# Stress window for reaction-layer fatigue of silicon microstructures

Suppose a crack in a silicon beam can lengthen gradually under cyclic load, but only while its tip lies in a thin surface oxide. The oxide then bounds the length that fatigue alone can give the crack. This guide derives the range of peak stress in which such a beam survives its first loading and yet breaks after a finite number of cycles. At each "Predict" prompt, stop and answer before reading on.

## 1. Premises and conventions

A polysilicon beam carries a surface oxide of thickness $h$. A crack runs inward from the outer surface of the oxide, perpendicular to the tensile stress. Its depth $a$ is measured from that outer surface, and its initial value is $a_0$, with $0<a_0<h$. The load is cyclic with a fixed peak tensile stress $s$, a fixed ratio of minimum to peak stress and a fixed environment.

1. **Driving force.** The peak stress intensity factor is
$$K(a)=Y s\sqrt{\pi a},$$
with the same constant $Y>0$ at all depths considered. The stress $s$ is uniform over these depths, and there is no residual stress.
2. **No elastic mismatch.** Oxide and silicon have equal elastic constants, so this formula holds with the tip in the oxide, at the interface or in the silicon.
3. **Fast fracture of the oxide.** A tip in the oxide advances unstably when $K\ge K_o$, where $K_o$ is the toughness of the oxide.
4. **Slow growth in the oxide.** For $0<K<K_o$ the crack advances by an average length $g(K)$ per cycle. The function $g$ is positive, bounded, continuous and nondecreasing. Since $g>0$ for every $K>0$, there is no growth threshold. The cycle number $N$ is treated as a continuous variable.
5. **Silicon.** A tip at the interface or in the silicon advances if $K\ge K_c$, where $K_c$ is the toughness of silicon, and stays at rest if $K<K_c$. There is no slow growth in silicon.
6. **Path and timing.** The crack stays in its plane, and the oxide keeps its thickness. Inertia is left out, and unstable advance takes no cycles. Counting starts with $N=0$ when the stress first reaches its peak, and slow growth before that moment is left out.

*Fracture* means unstable advance of the crack through the silicon. Fracture is *immediate* if it occurs at $N=0$, and *delayed* if it occurs at a finite $N>0$.

Two toughnesses appear because the tip meets two materials. The initial tip lies in oxide, while the tip that has crossed the layer faces silicon.

## 2. Can an unstable crack stop inside the oxide?

**Predict.** The peak stress is held fixed, and the crack has just reached $K=K_o$ inside the oxide. Does further advance raise or lower $K$?

Differentiate the driving force at fixed $s$:
$$\frac{dK}{da}=Ys\sqrt{\pi}\,\frac{1}{2\sqrt a}=\frac{K}{2a}>0 .$$

Advance raises $K$. Once $K\ge K_o$ holds at some depth in the oxide, it therefore holds at every greater depth in the oxide, and the crack runs to the interface.

The same derivative applies in silicon. If $K(h)\ge K_c$, then $K(a)>K_c$ for every $a>h$ to which premise 1 applies, so a crack that enters the silicon does not stop there.

The depth at which the oxide becomes unstable follows from $K(a_o)=K_o$. Squaring $Ys\sqrt{\pi a_o}=K_o$ gives
$$a_o=\frac1\pi\left(\frac{K_o}{Ys}\right)^2 .$$

If $a_o<h$, the crack becomes unstable before it reaches the interface. If $a_o\ge h$, slow growth can carry it across the whole layer.

## 3. What happens on first loading?

**Predict.** Which toughness decides whether the initial crack moves at once?

The initial tip is in the oxide, so premise 3 applies. The crack stays below instability at the first peak exactly when $K(a_0)<K_o$:
$$Ys\sqrt{\pi a_0}<K_o
\quad\Longleftrightarrow\quad
s<s_{\max}\equiv\frac{K_o}{Y\sqrt{\pi a_0}} .$$

Dividing by $Y\sqrt{\pi a_0}$ keeps the direction of the inequality because this factor is positive.

Now suppose instead that $s\ge s_{\max}$. By Section 2, the crack runs to the interface no later than the first peak. Two outcomes remain:

- If $K(h)\ge K_c$, the crack enters the silicon and fracture is immediate.
- If $K(h)<K_c$, the crack stops at the interface. Later cycles have the same peak stress and hence the same peak $K(h)$, and silicon permits no slow growth. The beam does not fracture.

Neither outcome is delayed fracture. The condition $s<s_{\max}$ is therefore necessary for delay.

## 4. Does slow growth reach the interface in finite time?

Take $s<s_{\max}$, so the crack begins below instability.

**Predict.** Could the crack slow down so much that it takes infinitely many cycles to cross the oxide?

Slow growth obeys
$$\frac{da}{dN}=g\bigl(K(a)\bigr).$$

It ends at the smaller of two depths, the interface depth and the depth of instability:
$$a_1=\min(h,a_o).$$

Both depths exceed $a_0$. The first does so by assumption. The second does so because $K(a_0)<K_o=K(a_o)$ and $K$ rises with $a$. Separating variables gives the number of cycles spent in slow growth:
$$N_1=\int_{a_0}^{a_1}\frac{da}{g\bigl(K(a)\bigr)} .$$

The integrand is positive and the interval has positive length, so $N_1>0$. Since $K$ rises with $a$ and $g$ does not decrease with $K$, we also have $g(K(a))\ge g(K(a_0))$. Hence
$$0<N_1\le\frac{a_1-a_0}{g\bigl(K(a_0)\bigr)}<\infty .$$

The absence of a threshold enters here: it makes the denominator positive, however small the initial driving force is.

If $a_1=h$, the crack has reached the interface by slow growth. If $a_1=a_o<h$, it becomes unstable and runs the remaining distance to the interface without using further cycles. In both cases the tip arrives at $a=h$ after $N_1$ cycles.

## 5. What decides the fate at the interface?

**Predict.** The crack has crossed the oxide. Does it matter now whether it arrived slowly or by an unstable run?

Under these premises it does not. The depth is $h$ in both cases, the peak stress is $s$, and the resistance ahead is $K_c$. Fracture follows exactly when
$$K(h)=Ys\sqrt{\pi h}\ge K_c
\quad\Longleftrightarrow\quad
s\ge s_{\min}\equiv\frac{K_c}{Y\sqrt{\pi h}} .$$

If $s<s_{\min}$, the tip remains at the interface during all later cycles. The oxide is cracked through, but the silicon beam survives.

This lower stress limit arises although slow growth has no threshold. Its origin is the finite thickness of the layer in which the crack can grow slowly.

## 6. The stress window

Sections 3 to 5 cover every positive peak stress:

| First peak | Crack at the interface | Outcome |
|---|---|---|
| $s<s_{\max}$ | $s<s_{\min}$ | oxide cracks through after $N_1$ cycles, no fracture |
| $s<s_{\max}$ | $s\ge s_{\min}$ | delayed fracture after $N_1$ cycles |
| $s\ge s_{\max}$ | $s<s_{\min}$ | oxide cracks through at once, no fracture |
| $s\ge s_{\max}$ | $s\ge s_{\min}$ | immediate fracture |

One row gives delayed fracture. Its two conditions are together necessary and sufficient:
$$\boxed{\;\frac{K_c}{Y\sqrt{\pi h}}\;\le\; s\;<\;\frac{K_o}{Y\sqrt{\pi a_0}}\;}$$

The lower end is included because $K=K_c$ suffices for fracture of silicon. The upper end is excluded because $K=K_o$ already makes the initial crack unstable.

**Predict.** Does every oxide that is thicker than the initial crack is deep have such a window?

The window contains stresses exactly when $s_{\min}<s_{\max}$. Cancelling the common positive factor $1/(Y\sqrt\pi)$ leaves
$$\frac{K_c}{\sqrt h}<\frac{K_o}{\sqrt{a_0}}
\quad\Longleftrightarrow\quad
h>h_{\min}\equiv a_0\left(\frac{K_c}{K_o}\right)^2 .$$

For $K_o<K_c$ this demands more than $h>a_0$. An oxide with $a_0<h\le h_{\min}$ permits no delayed fracture at any stress.

If the two toughnesses are equal, $K_o=K_c$, the window becomes
$$\frac{K_c}{Y\sqrt{\pi h}}\le s<\frac{K_c}{Y\sqrt{\pi a_0}},$$
and it exists for every $h>a_0$. The ratio of its ends is then $\sqrt{h/a_0}$.

## 7. How long is the delay?

The window follows without a specific growth law. A lifetime needs one. Take
$$g(K)=g_0\left(\frac{K}{K_o}\right)^p,\qquad p>2,$$
where $g_0$ is the limiting advance per cycle as $K$ approaches $K_o$ from below. This function is positive, bounded, continuous and increasing for $0<K<K_o$, as premise 4 requires.

Restrict attention to $K_o\le K_c$ and to a stress inside the window.

**Predict.** Does slow growth end at the interface, or at the depth of instability $a_o$?

The lower limit of the window gives $K(h)\ge K_c\ge K_o=K(a_o)$. Since $K$ rises with depth, $a_o\le h$, and therefore $a_1=a_o$.

Define the stress ratio $r=s_{\max}/s$, which exceeds 1 inside the window. From the definition of $s_{\max}$,
$$\frac{K(a_0)}{K_o}=\frac{s}{s_{\max}}=\frac1r,
\qquad
\frac{K(a)}{K_o}=\frac1r\sqrt{\frac{a}{a_0}} .$$

Setting the second ratio equal to 1 at $a=a_o$ gives $a_o/a_0=r^2$. With $u=a/a_0$, the integral of Section 4 becomes
$$N_1=\frac{a_0}{g_0}\,r^p\int_1^{r^2}u^{-p/2}\,du .$$

Because $p>2$, the elementary integral is
$$\int_1^{r^2}u^{-p/2}\,du=\frac{2}{p-2}\left(1-r^{-(p-2)}\right).$$

Multiplication by $r^p$ turns the bracket into $r^p-r^2$, so
$$N_1=\frac{2a_0}{(p-2)g_0}\left[\left(\frac{s_{\max}}{s}\right)^p-\left(\frac{s_{\max}}{s}\right)^2\right].$$

**Predict.** What does this lifetime do at the two ends of the window?

As $s$ approaches $s_{\max}$ from below, $r$ tends to 1 and the bracket tends to zero. Delayed fracture passes continuously into immediate fracture.

At the other end, $s=s_{\min}$, the ratio is
$$r=\frac{s_{\max}}{s_{\min}}=\frac{K_o}{K_c}\sqrt{\frac{h}{a_0}},$$
and the lifetime is finite. It is also the longest lifetime in the window, because
$$\frac{d}{dr}\left(r^p-r^2\right)=r\left(p\,r^{p-2}-2\right)>0
\qquad\text{for } r>1,\ p>2 .$$

Just below $s_{\min}$ there is no fracture at any cycle number. The curve of lifetime against stress thus ends at a finite lifetime, where the crack can no longer enter the silicon.

## 8. Numerical illustration: a polysilicon beam with a thermal oxide

Consider a model polysilicon beam with a thermal oxide of thickness $h=$ 100 nm, loaded to a peak stress of 2 GPa. The remaining parameters are assumed:

- initial crack depth $a_0=$ 20 nm;
- geometry factor $Y=$ 1.12;
- silicon toughness $K_c=$ 1.0 MPa$\sqrt{\text{m}}$;
- oxide toughness $K_o=$ 0.8 MPa$\sqrt{\text{m}}$;
- growth exponent $p=$ 20 and limiting advance $g_0=$ 0.001 nm per cycle, averaged over the crack front and over many cycles.

The results belong to this model.

**Step 1: check that a window exists.** The oxide must be thicker than
$$h_{\min}=a_0\left(\frac{K_c}{K_o}\right)^2,$$
which is 31.2 nm. The chosen oxide meets this condition.

**Step 2: find the ends of the window.** The lower end, with the oxide thickness and the silicon toughness, is $s_{\min}=$ 1.59 GPa. The upper end, with the initial depth and the oxide toughness, is $s_{\max}=$ 2.85 GPa.

**Predict.** Where does the chosen peak stress lie, and what will the crack do?

It lies between the two ends, so the model predicts delayed fracture.

Oxide thickness $h$ is varied in the plot of the two stress limits, with $a_0=$ 20 nm, $Y=$ 1.12, $K_c=$ 1.0 MPa$\sqrt{\text{m}}$ and $K_o=$ 0.8 MPa$\sqrt{\text{m}}$ held fixed. To the right of the crossing at $h_{\min}=$ 31.2 nm, delayed fracture occupies the region between the curves, which widens as the oxide thickens because $s_{\min}$ falls while $s_{\max}$ stays constant. To the left of the crossing, a stress between the curves cracks the oxide at once but does not break the silicon.

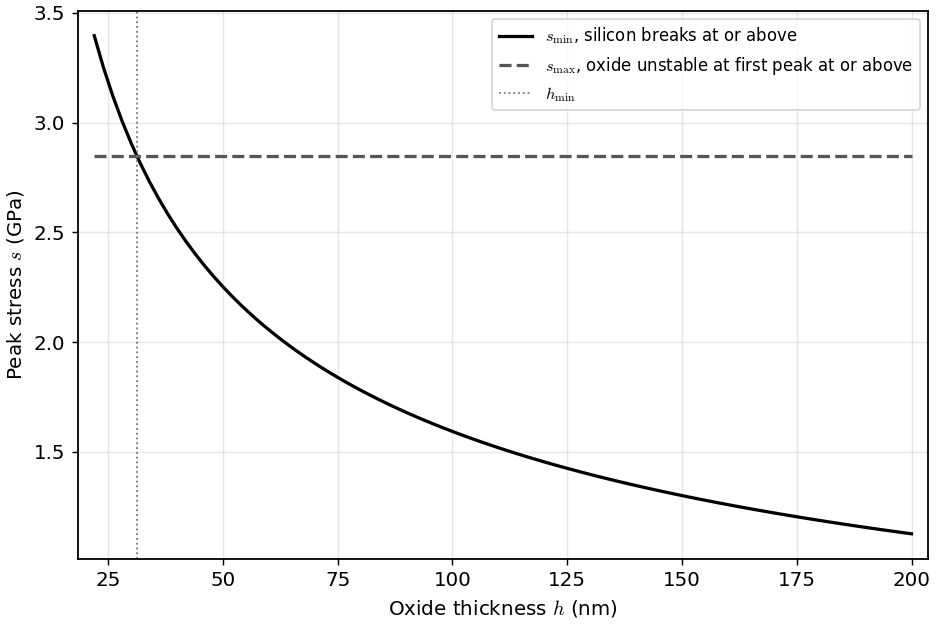

**Step 3: follow the crack.** At the first peak, $K(a_0)=$ 0.561 MPa$\sqrt{\text{m}}$, which is below the oxide toughness. The crack grows slowly to $a_o=$ 40.6 nm, still inside the oxide, and then runs to the interface. There $K(h)=$ 1.26 MPa$\sqrt{\text{m}}$, which exceeds the silicon toughness, and the beam breaks.

**Step 4: count the cycles.** The lifetime formula gives $N_1=$ 2.64 × 10⁶ cycles at the chosen stress. At the lower end of the window it gives 2.50 × 10⁸ cycles, the longest delay before fracture in this model. Below a peak stress of 1.59 GPa, the crack still crosses the oxide but stops at the silicon.